# Hydrogen n = 2: where the lines touch

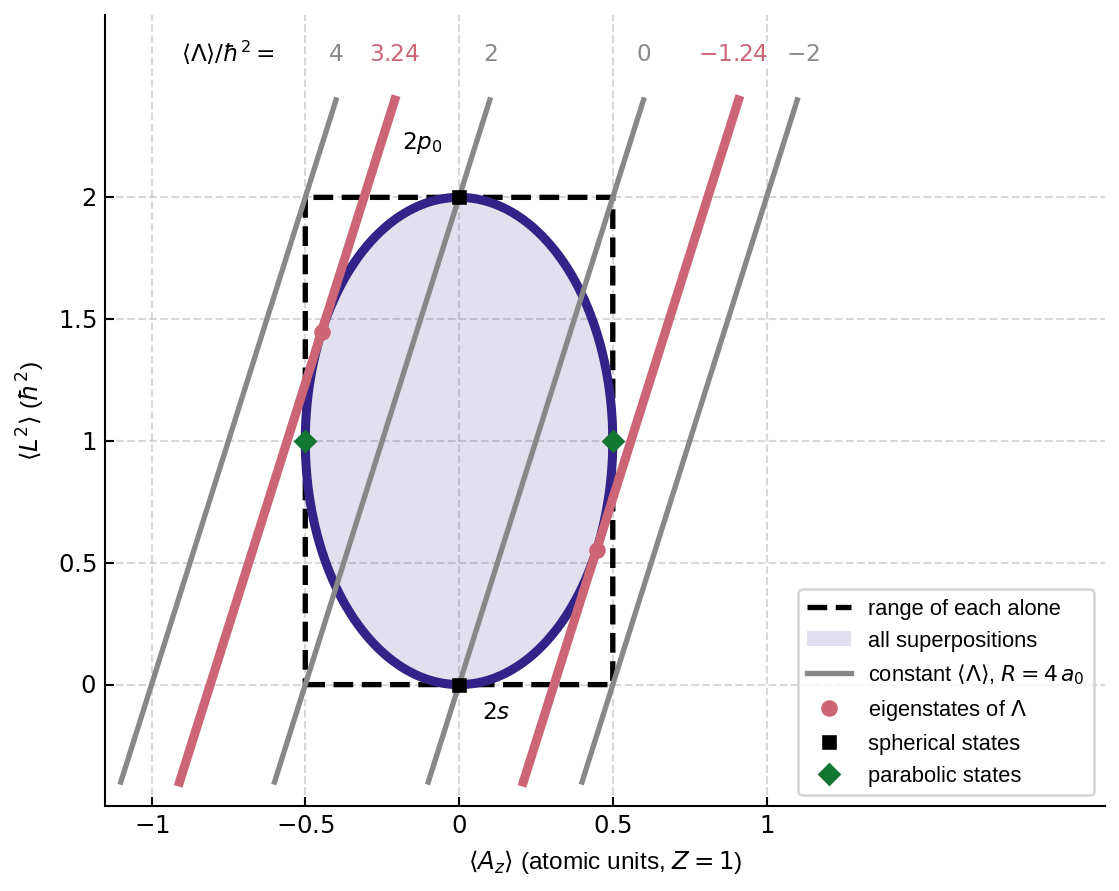

Exact nonrelativistic hydrogen, all mixtures of $2s$ and $2p_0$. $A_z$ is the Runge–Lenz component along $z$. An empty focus on that axis, at distance $R$ from the nucleus, selects the eigenstates of $\Lambda=L^2-RA_z$ (atomic units).

The dashed box gives the range of each quantity alone. The ellipse never reaches its corners. Why? Take the lower right one: $\langle L^2\rangle=0$ forces pure $2s$, and the black square on the bottom edge shows the only $\langle A_z\rangle$ that allows.

Now the slanted lines, each with one value of $\langle\Lambda\rangle$. The two red ones just graze the ellipse. If they mark the extremes of $\langle\Lambda\rangle$, they must be the two eigenvalues.

Quick test. For $\cos\frac t2\,|2s\rangle+\sin\frac t2\,|2p_0\rangle$, the rim is $\langle A_z\rangle=\frac12\sin t$, $\langle L^2\rangle=1-\cos t$. With $R=4$:

$$\langle\Lambda\rangle=1-\cos t-2\sin t,$$

which has extremes $1\pm\sqrt5$. These match the red labels.

The dots also give the mixtures: half a dot's height is its $2p_0$ weight. For the right-hand dot that is a little over a quarter.

And the slope of the lines is $R$. Flatten them and the contacts slide to the black squares; steepen them and they go to the green diamonds. So $R$ turns spherical states into parabolic ones.